\section*{Solubility minimum of an amphoteric passivating oxide}

\subsection*{Statement}

An oxide or hydroxide film is called amphoteric when it dissolves both as a cation, by taking up protons, and as an anion, by releasing them. Let $h$ be the proton activity, with $\mathrm{pH}=-\log_{10}h$. Let $S$ be the total concentration of dissolved metal in equilibrium with the solid, divided by the standard concentration $c^\circ=1$ mol/L. With one cation of charge $+p$ and one anion of charge $-m$, the solubility is
\begin{equation}
S(h)=A+B,\qquad A=K_+h^{p},\qquad B=K_-h^{-m},
\label{eq:law}
\end{equation}
where $A$ and $B$ are the reduced concentrations of the cation and the anion, $K_+$ and $K_-$ are positive constants, and $p$ and $m$ are positive integers.

On $h>0$ this function has a single minimum. Quantities at the minimum carry an asterisk. Its position is
\begin{equation}
h_*=\left(\frac{mK_-}{pK_+}\right)^{1/(p+m)},\qquad
\mathrm{pH}_*=\frac{\log_{10}(p/m)+\log_{10}K_+-\log_{10}K_-}{p+m},
\label{eq:position}
\end{equation}
and the least solubility is
\begin{equation}
S_*=\left(1+\frac{m}{p}\right)\frac{K_-}{h_*^{m}}
=(p+m)\left(\frac{K_+}{m}\right)^{m/(p+m)}\left(\frac{K_-}{p}\right)^{p/(p+m)}.
\label{eq:value}
\end{equation}
At the minimum the dissolved metal is divided between the two ions in the proportions
\begin{equation}
\frac{A_*}{S_*}=\frac{m}{p+m},\qquad \frac{B_*}{S_*}=\frac{p}{p+m},
\label{eq:shares}
\end{equation}
so that its net charge, proportional to $pA_*-mB_*$, is zero. In terms of $x=h/h_*$ the whole curve takes a form that contains neither equilibrium constant:
\begin{equation}
\frac{S}{S_*}=\frac{m\,x^{p}+p\,x^{-m}}{p+m}.
\label{eq:reduced}
\end{equation}

Tin(II) hydroxide on a tin solder film is modelled here with the dissolved species $\mathrm{Sn^{2+}}$ and $\mathrm{Sn(OH)_3^-}$. Then $p=2$ and $m=1$, and
\begin{equation}
h_*=\left(\frac{K_-}{2K_+}\right)^{1/3},\qquad
S_*=\frac32\,\frac{K_-}{h_*}=3\left(\frac{K_+K_-^2}{4}\right)^{1/3}.
\label{eq:tin}
\end{equation}
One third of the dissolved tin is cationic at this point and two thirds are anionic. A model of aluminium(III) hydroxide with the species $\mathrm{Al^{3+}}$ and $\mathrm{Al(OH)_4^-}$ has $p=3$ and $m=1$, and hence $h_*=[K_-/(3K_+)]^{1/4}$ and $S_*=\tfrac43K_-/h_*$.

\subsection*{The equilibria behind the solubility law}

Equation \eqref{eq:law} rests on four premises.
\begin{enumerate}
\item One pure solid, of unit activity, is in equilibrium with the solution at fixed temperature and pressure. The metal has the same oxidation state in the solid and in solution.
\item The activity of water is 1. The activity coefficients of the dissolved metal species do not depend on $h$.
\item The dissolved metal consists of one cation and one anion, each with a single metal atom and with no ligands other than hydroxide and water.
\item The proton activity is imposed by a buffer that does not bind the metal, and it is treated as free to take any positive value.
\end{enumerate}

For a hydroxide $\mathrm{M(OH)}_n$, the formation of a dissolved species of charge number $z\le n$ is
\begin{equation}
\mathrm{M(OH)}_n(\mathrm{s})+z\,\mathrm{H^+}\rightleftharpoons
\left[\mathrm{M(OH)}_{n-z}\right]^{z}+z\,\mathrm{H_2O}.
\label{eq:reaction}
\end{equation}
A negative $z$ means that protons are released and water is consumed. Let the species have concentration $c_z$ and activity coefficient $\gamma_z$, and let $K_z^\circ$ be the thermodynamic equilibrium constant of the reaction. With unit activities of solid and water, the law of mass action reads $K_z^\circ=\gamma_z(c_z/c^\circ)h^{-z}$, or
\begin{equation}
\frac{c_z}{c^\circ}=K_zh^{z},\qquad K_z=\frac{K_z^\circ}{\gamma_z}.
\label{eq:species}
\end{equation}
By the second premise $K_z$ does not depend on $h$. The exponent of $h$ is thus the charge number of the species. Adding the terms with $z=p$ and $z=-m$, whose constants are written $K_+$ and $K_-$, gives \eqref{eq:law}. An oxide differs from the hydroxide by water of unit activity, so it obeys a law of the same form with its own constants.

For the tin model the two reactions are
\begin{equation}
\begin{aligned}
\mathrm{Sn(OH)_2(s)+2\,H^+}&\rightleftharpoons\mathrm{Sn^{2+}+2\,H_2O},
& A&=K_+h^2,\\
\mathrm{Sn(OH)_2(s)+H_2O}&\rightleftharpoons\mathrm{Sn(OH)_3^-+H^+},
& B&=K_-/h.
\end{aligned}
\label{eq:tinreactions}
\end{equation}

\subsection*{First derivation: stationarity and convexity}

This route finds the position of the minimum from the slope of the curve and then evaluates the solubility there.

\emph{Slope and curvature.} Put $u=\ln h$. This maps $h>0$ one to one onto the real line and preserves order, so a minimum in $u$ is a minimum in $h$. Since $A=K_+e^{pu}$ and $B=K_-e^{-mu}$,
\begin{equation}
\frac{dS}{du}=pA-mB,\qquad
\frac{d^2S}{du^2}=p^2A+m^2B>0.
\label{eq:derivatives}
\end{equation}

\emph{Existence and uniqueness.} As $u\to-\infty$, $A$ tends to zero and $B$ grows without bound, so $dS/du\to-\infty$. As $u\to+\infty$ the roles are exchanged and $dS/du\to+\infty$. The slope is continuous, and by the intermediate value theorem it has a zero $u_*$. The second derivative is positive, so the slope increases strictly and has no other zero. Therefore $S$ falls strictly for $u<u_*$ and rises strictly for $u>u_*$, and $u_*$ is the single, global minimum.

\emph{Position.} The slope vanishes when
\begin{equation}
pA_*=mB_*,\qquad\text{that is,}\qquad pK_+h_*^{p}=mK_-h_*^{-m}.
\label{eq:balance}
\end{equation}
Multiplication by $h_*^m/(pK_+)$ gives $h_*^{p+m}=mK_-/(pK_+)$. The positive root is the first part of \eqref{eq:position}, and its negative decimal logarithm is the second.

\emph{Value.} By \eqref{eq:balance}, $A_*=(m/p)B_*$. Hence
\begin{equation}
S_*=A_*+B_*=\left(1+\frac mp\right)B_*=\left(1+\frac pm\right)A_*,
\label{eq:sum}
\end{equation}
which proves \eqref{eq:shares} and the first form of \eqref{eq:value}. Inserting $h_*$ into $B_*=K_-h_*^{-m}$ gives
\begin{equation}
B_*=K_-\left(\frac{pK_+}{mK_-}\right)^{m/(p+m)}
=p\left(\frac{K_+}{m}\right)^{m/(p+m)}\left(\frac{K_-}{p}\right)^{p/(p+m)},
\label{eq:anion}
\end{equation}
and multiplication by $(p+m)/p$ gives the second form of \eqref{eq:value}.

\emph{Shape.} At any other proton activity $A=A_*x^p$ and $B=B_*x^{-m}$. Adding these and using \eqref{eq:shares} yields \eqref{eq:reduced}. The same proportions, inserted into \eqref{eq:derivatives}, give $d^2S/du^2=pm\,S_*$ at the minimum. With $\Delta=\mathrm{pH}-\mathrm{pH}_*=-(u-u_*)/\ln10$, Taylor's theorem then gives
\begin{equation}
\frac{S}{S_*}=1+\frac{pm}{2}(\ln10)^2\Delta^2+O(\Delta^3).
\label{eq:parabola}
\end{equation}
Dividing the slope in \eqref{eq:derivatives} by $S$ shows that
\begin{equation}
\frac{d\log_{10}S}{d\,\mathrm{pH}}=-\bar z,\qquad
\bar z=\frac{pA-mB}{A+B},
\label{eq:slope}
\end{equation}
where $\bar z$ is the mean charge number of a dissolved metal atom. The logarithmic solubility curve therefore has the limiting slope $-p$ on the acid side and $+m$ on the alkaline side, and it is level where the mean charge vanishes.

\subsection*{Second derivation: the inequality of the means}

This route uses no derivative and no result of the first. It finds a lower bound on $S$ that does not depend on $h$, and then the proton activity at which the bound is reached.

\emph{Lemma.} Let $y_1,\dots,y_N$ be positive numbers with geometric mean $G=(y_1y_2\cdots y_N)^{1/N}$. Then
\begin{equation}
y_1+y_2+\dots+y_N\ge NG,
\label{eq:means}
\end{equation}
with equality if and only if all the numbers are equal.

\emph{Proof.} If all the numbers are equal, each is $G$ and the sum is $NG$. Otherwise, because their product is $G^N$, at least one of them, $y_i$, lies below $G$ and at least one, $y_j$, lies above it. Replace this pair by $G$ and $y_iy_j/G$. The product is unchanged, and with it the geometric mean. The sum decreases by
\begin{equation}
y_i+y_j-G-\frac{y_iy_j}{G}=\frac{(G-y_i)(y_j-G)}{G}>0.
\label{eq:replacement}
\end{equation}
Each replacement raises the number of entries equal to $G$ by at least one. After finitely many replacements all entries equal $G$ and the sum is $NG$. Since every step lowered the sum, the original sum was larger than $NG$. This proves the lemma.

\emph{Removing the proton activity.} Split $A$ into $a$ equal parts and $B$ into $b$ equal parts, with $a$ and $b$ positive integers. The $a+b$ parts add up to $S$, and their product is
\begin{equation}
\left(\frac Aa\right)^{a}\left(\frac Bb\right)^{b}
=\left(\frac{K_+}{a}\right)^{a}\left(\frac{K_-}{b}\right)^{b}h^{\,pa-mb}.
\label{eq:product}
\end{equation}
The proton activity drops out when $pa=mb$. The choice $a=m$, $b=p$ meets this condition and gives $N=p+m$ parts with the geometric mean
\begin{equation}
G=\left[\left(\frac{K_+}{m}\right)^{m}\left(\frac{K_-}{p}\right)^{p}\right]^{1/(p+m)}.
\label{eq:geometric}
\end{equation}
In chemical terms, $m$ times the cation reaction added to $p$ times the anion reaction contains no protons. For tin this sum is
\begin{equation}
\mathrm{3\,Sn(OH)_2(s)\rightleftharpoons Sn^{2+}+2\,Sn(OH)_3^-},\qquad AB^2=K_+K_-^2.
\label{eq:protonfree}
\end{equation}
A change of pH moves the two concentrations along a curve on which this product is fixed.

\emph{The bound.} Applied to the $p+m$ parts, the lemma gives
\begin{equation}
S(h)\ge(p+m)\,G\qquad\text{for every }h>0.
\label{eq:bound}
\end{equation}
The right side is the second form of \eqref{eq:value}.

\emph{Attainment.} Equality holds if and only if all the parts are equal, that is, $A/m=B/p$. By \eqref{eq:law} this condition is
\begin{equation}
\frac AB=\frac{K_+}{K_-}\,h^{p+m}=\frac mp.
\label{eq:equality}
\end{equation}
A positive number has one positive root of order $p+m$, so one value of $h$ satisfies \eqref{eq:equality}, namely the $h_*$ of \eqref{eq:position}. At every other $h$ the inequality is strict. The bound is therefore the global minimum, and it is reached at a single point.

At that point each part equals $G$, so $A_*=mG$, $B_*=pG$ and $S_*=(p+m)G$. The ratios of these quantities are \eqref{eq:shares}. Elimination of $G$ between the last two gives $S_*=(1+m/p)B_*$, the first form of \eqref{eq:value}. Finally $S=mG\,x^p+pG\,x^{-m}$, which is \eqref{eq:reduced}.

For the two cases of the statement, the excess over the minimum factorises:
\begin{equation}
\frac{S}{S_*}-1=
\begin{cases}
\dfrac{(x-1)^2(x+2)}{3x}, & p=2,\ m=1,\\[2ex]
\dfrac{(x-1)^2(x^2+2x+3)}{4x}, & p=3,\ m=1.
\end{cases}
\label{eq:factors}
\end{equation}
Both expressions vanish at $x=1$ and are positive at every other $x>0$.

\subsection*{What each route assumes}

Both routes start from \eqref{eq:law} and so share the four chemical premises. Both concern the equilibrium concentration, and neither contains a premise about the rate of dissolution. They differ in what they require of the function $S(h)$.

\emph{Exponents.} The first route needs differentiability, the intermediate value theorem and the positivity of $p$, $m$, $K_+$ and $K_-$. It holds unchanged for real positive exponents. The second needs the algebra of inequalities and the existence of positive roots, and it takes $p$ and $m$ to be integers because they count parts. It extends to rational exponents with common denominator $q$ when $h^{1/q}$ is taken as the variable.

\emph{Accessible range.} Both routes identify $S_*$ as the least solubility on the premise that $h_*$ can be reached. If the bath is confined to a closed pH interval that excludes $\mathrm{pH}_*$, the monotonic behaviour proved in the first route places the least solubility at the end nearer to $\mathrm{pH}_*$. The second route then shows that $S>S_*$ throughout the interval.

\emph{Constant coefficients.} If the activity coefficients vary with $h$, so do $K_+$ and $K_-$. The stationarity condition of the first route, for differentiable coefficients, becomes
\begin{equation}
\left(p+\frac{d\ln K_+}{du}\right)A=\left(m-\frac{d\ln K_-}{du}\right)B.
\label{eq:varying}
\end{equation}
In the second route \eqref{eq:bound} still holds at each $h$, but its right side now varies with $h$, and the point of equality need not be the minimum.

\emph{Number of species.} If the third premise is relaxed to admit further species of the form \eqref{eq:species}, then
\begin{equation}
S=\sum_zK_zh^z,\qquad
\frac{dS}{du}=\sum_zzK_zh^z,\qquad
\frac{d^2S}{du^2}=\sum_zz^2K_zh^z>0.
\label{eq:many}
\end{equation}
Provided that at least one cation and one anion are present, the first route again gives a single minimum, at which the dissolved metal has zero net charge. The second route relies on there being two terms that depend on $h$. With three such terms, split into $a_z$ parts each, the single condition $\sum_z za_z=0$ does not fix the ratios of the $a_z$, and so does not fix the composition at the minimum. It still supplies a lower bound from each cation--anion pair, because the omitted terms are positive. In either route a neutral species adds a constant $K_0$ to $S$, which raises the minimum by $K_0$ and leaves its position unchanged.

\emph{Identity of the solid.} Both routes assume the same solid at every pH. Let another oxide or hydroxide of the same metal and oxidation state take its place, so that the two compositions differ at most by water, and let $\lambda$ be the equilibrium constant, per metal atom, for converting the new solid into the old. Adding this conversion to \eqref{eq:reaction} multiplies $K_+$ and $K_-$ by $\lambda$. By \eqref{eq:position} and \eqref{eq:value}, $h_*$ is unchanged and $S_*$ is multiplied by $\lambda$.

\subsection*{A model tin(II) hydroxide film}

\emph{The minimum.} Take the assumed constants $\log_{10}K_+=2$ and $\log_{10}K_-=-15$ for the reactions \eqref{eq:tinreactions}. All the numbers that follow belong to this model. Equation \eqref{eq:tin} gives $\mathrm{pH}_*=5.77$ and a least concentration $c^\circ S_*$ of 0.877 nmol/L.

The two ions have equal concentrations at $h_\times=(K_-/K_+)^{1/(p+m)}$. Comparison with \eqref{eq:position} gives
\begin{equation}
\mathrm{pH}_*-\mathrm{pH}_\times=\frac{\log_{10}(p/m)}{p+m}.
\label{eq:offset}
\end{equation}
For tin the minimum thus lies $0.100$ pH units on the alkaline side of the crossing, and the solubility at the crossing is $1.058$ times $S_*$. By \eqref{eq:reduced}, a step of one pH unit from the minimum multiplies the solubility by 33.4 towards the acid side and by 6.67 towards the alkaline side. The table follows from \eqref{eq:law} and \eqref{eq:slope}.

\begin{center}
\begin{tabular}{lccc}
Point & pH & $\log_{10}S$ & $\bar z$\\
\hline
acid side & $3.00$ & $-4.00$ & $2.00$\\
acid side & $5.00$ & $-8.00$ & $1.97$\\
crossing & $5.67$ & $-9.03$ & $1/2$\\
minimum & $5.77$ & $-9.06$ & $0$\\
alkaline side & $6.00$ & $-8.96$ & $-0.73$\\
alkaline side & $9.00$ & $-6.00$ & $-1.00$
\end{tabular}
\end{center}

\emph{The range in which the film survives.} Let the solder carry a uniform hydroxide film of assumed thickness $d=3$ nm, with an assumed molar density of tin $\rho=0.03$ mol/cm$^3$. The film is covered by a buffered liquid layer of depth $\ell=1$ mm, initially free of tin, and the metal beneath is taken to form no new hydroxide during the contact. Per unit area the film holds the amount $\rho d$ of tin, and saturation of the liquid takes $c^\circ S\ell$. Solid therefore remains at equilibrium when
\begin{equation}
S<S_c=\frac{\rho d}{c^\circ\ell}.
\label{eq:survival}
\end{equation}
A pH range with this property exists if and only if $r=S_c/S_*>1$. By \eqref{eq:reduced}, its ends satisfy $x^3-3rx+2=0$. The substitution $x=2\sqrt r\,\sin\psi$ turns this cubic into $\sin3\psi=r^{-3/2}$, and the two positive roots are
\begin{equation}
x_{\mathrm{acid}}=2\sqrt r\,\sin\frac{\pi-\varphi}{3},\qquad
x_{\mathrm{alk}}=2\sqrt r\,\sin\frac{\varphi}{3},\qquad
\varphi=\arcsin r^{-3/2}.
\label{eq:edges}
\end{equation}
Here $c^\circ S_c$ is 90 $\mu$mol/L. With $\mathrm{pH}=\mathrm{pH}_*-\log_{10}x$, the model film survives between pH $3.02$ and pH $10.95$.

\emph{Two further species.} Now add $\mathrm{SnOH^+}$ and dissolved $\mathrm{Sn(OH)_2}$, with the assumed constants $\log_{10}K_1=-2$ and $\log_{10}K_0=-5$. By \eqref{eq:many}, the first route places the minimum at the positive root of
\begin{equation}
2K_+h^3+K_1h^2-K_-=0,
\label{eq:extended}
\end{equation}
which corresponds to pH $6.50$. The three charged species together amount there to 6.335 nmol/L. The second route, applied to the pair $\mathrm{SnOH^+}$ and $\mathrm{Sn(OH)_3^-}$ with $p=m=1$, bounds this total from below by $2c^\circ\sqrt{K_1K_-}$, which is 6.325 nmol/L. The neutral species adds 10 $\mu$mol/L at every pH, so in this enlarged model it makes the largest contribution to the least solubility while having no influence on the position of the minimum. Solving $S=S_c$ with all four species gives a film that survives between pH $3.07$ and pH $10.90$.

The pH is varied in the figure at the fixed constants given above, and the concentration of dissolved tin is drawn on a logarithmic scale for two, three and four species. The two-ion curve has the limiting slopes $-2$ and $+1$ and its minimum at pH $5.77$; adding $\mathrm{SnOH^+}$ raises the minimum and moves it to pH $6.50$, and the neutral species then flattens it into a broad floor near 10 $\mu$mol/L. The film survives where a curve lies below the line $c^\circ S_c=90$ $\mu$mol/L, and this range is almost the same in the three cases, although their least solubilities differ widely.

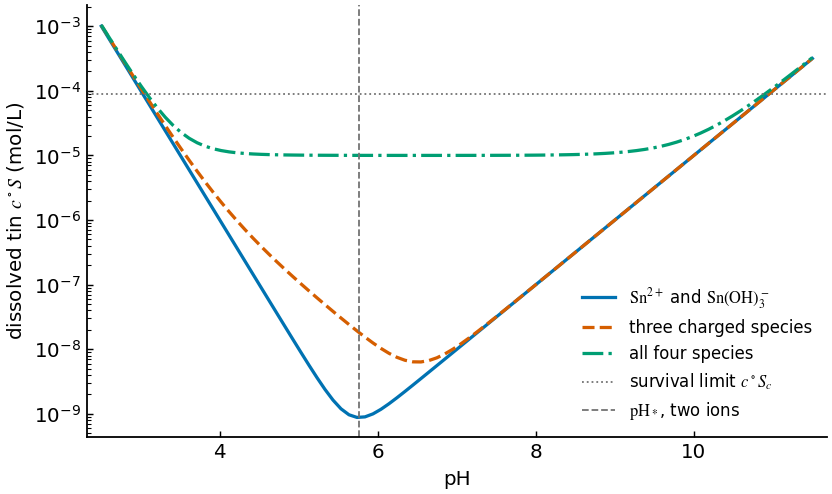

